Cool an alloy until its phonons are frozen out and a resistance remains. It limits how well a dilute alloy can serve as a narrow interconnect, and it makes concentrated alloys useful as resistors. In 1931 Nordheim gave the field two lasting ideas about it: replace the two kinds of atom by their average, and let the resistivity follow $x(1-x)$, where $x$ is the fraction of one species. The second idea needs exactly what the first throws away. A model alloy shows this: a simple cubic lattice with one orbital per site, non-interacting electrons, and two species in equal numbers whose site energies differ by $D = 0.6$ eV.

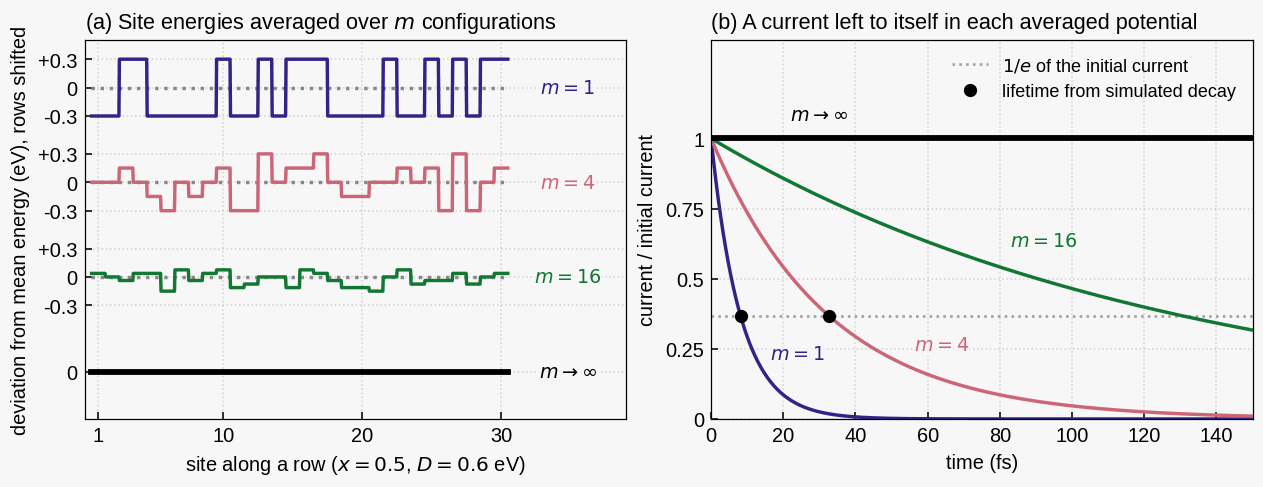

Start with the top row of (a), one random arrangement. Every site lies 0.3 eV from the mean, so the deviations average to zero over many sites, but their squares average to $w = x(1-x)D^2 = 0.09\ \text{eV}^2$.

The next two rows average $m$ independent arrangements site by site. The expected mean square falls to $w/m$, so the typical deviation halves from each row to the next. The extremes are a poor guide to this: in the $m=4$ row, some sites still reach the full height of the top row, wherever all four arrangements happened to agree.

Panel (b) shows what the electrons respond to. Compare the times of the two black markers, taken from currents simulated in random lattices. Halving the typical deviation has lengthened the lifetime $\tau$ by a factor that identifies the power law: the decay rate follows the square of the deviation. The curves are drawn from the weak-scattering formula, which contains that square. Sixteen times the first marker's lifetime should therefore be where the green curve meets the dotted line, and it is.

The black lines complete the sequence. With $m\to\infty$ the potential is periodic, its Bloch waves carry current without loss, and the residual resistivity is zero.

For practical work, this separates two jobs. The averaged bands fix the product of resistivity and lifetime. With a lattice constant of 0.25 nm, a hopping of 1 eV and the Fermi energy at the band centre, it is 101 μΩ cm fs. Divide by the time at the first marker and the alloy has about 12 μΩ cm; use the second marker and three quarters of that resistivity has disappeared, although the bands supplied the same product. A transport code that asks for $\tau$ is asking for the deviations.

Their size alone is not enough, however. Stack the same ±0.3 eV in strictly alternating layers and the mean square is unchanged, but the solid is a crystal again, with new Bloch waves whose current does not decay. This is why ordering an alloy can lower its residual resistivity without changing its composition.